# Moving a cusp out of a plane-wave expansion

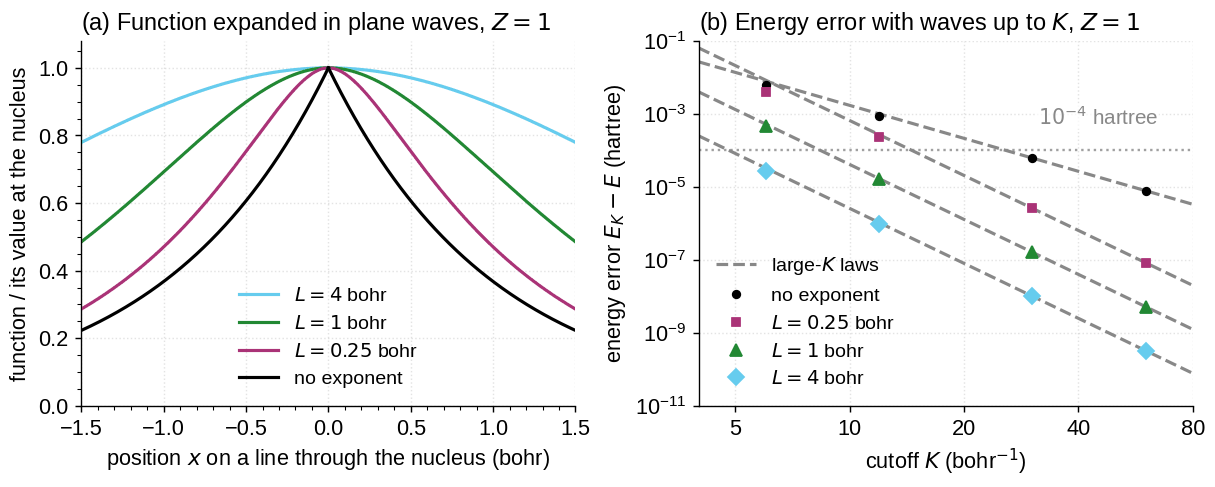

The hydrogen ground state $\psi$ has a sharp tip at the nucleus (black, panel a), and plane waves build a tip slowly. One remedy is to factor it out. In atomic units, write $\psi=e^{J}\varphi$ with $J=L\,e^{-r/L}$, and expand only $\varphi$ (coloured curves). The operator $\bar H=e^{-J}He^{J}$ has $\varphi$ as an eigenfunction, with the energy unchanged. Two settings remain: the largest wave number $K$ and the damping length $L$.

**What the factor changes.** Over the last doubling of $K$ in panel b, the black points fall by a factor of about 8, or $2^3$. The green triangles fall by about one and a half decades, close to $2^5$. The error therefore changes from $K^{-3}$ to $K^{-5}$, but remains a power law: $\varphi$ still contains a term in $r^3$, too weak to spot in panel a.

Why only two powers? Since $\bar H$ is not Hermitian, it has a separate left eigenfunction, $\chi=e^{J}\psi$. The error depends on the product of the high-$k$ tails of $\varphi$ and $\chi$. The tail of $\varphi$ improves from $k^{-4}$ to $k^{-6}$; that of $\chi$ stays at $k^{-4}$, because $\chi$ still has a cusp: here the slope of $e^{J}$ adds to that of $\psi$ instead of cancelling it.

**What $L$ changes.** At large $K$ the error is proportional to $L^{-2}K^{-5}$, so $L$ shifts the line without tilting it. Follow the dashed lines belonging to the magenta squares and the green triangles, and read off where each crosses the dotted line. The cube of the ratio of these cutoffs is the saving in plane waves, about five for a fourfold $L$.

The gain needs $KL\gg1$. At the lowest cutoff, compare the magenta square with its black neighbour: the waves barely resolve $L$, and little is gained.

A longer $L$ has a price. The bound on the energy shift caused by a given small error in $\bar H$ is 1.08 times the Hermitian one at $L=1$ bohr, and 1.80 times at $L=4$ bohr. For any $L$, the guarantee that the truncated energy lies above the exact one is lost.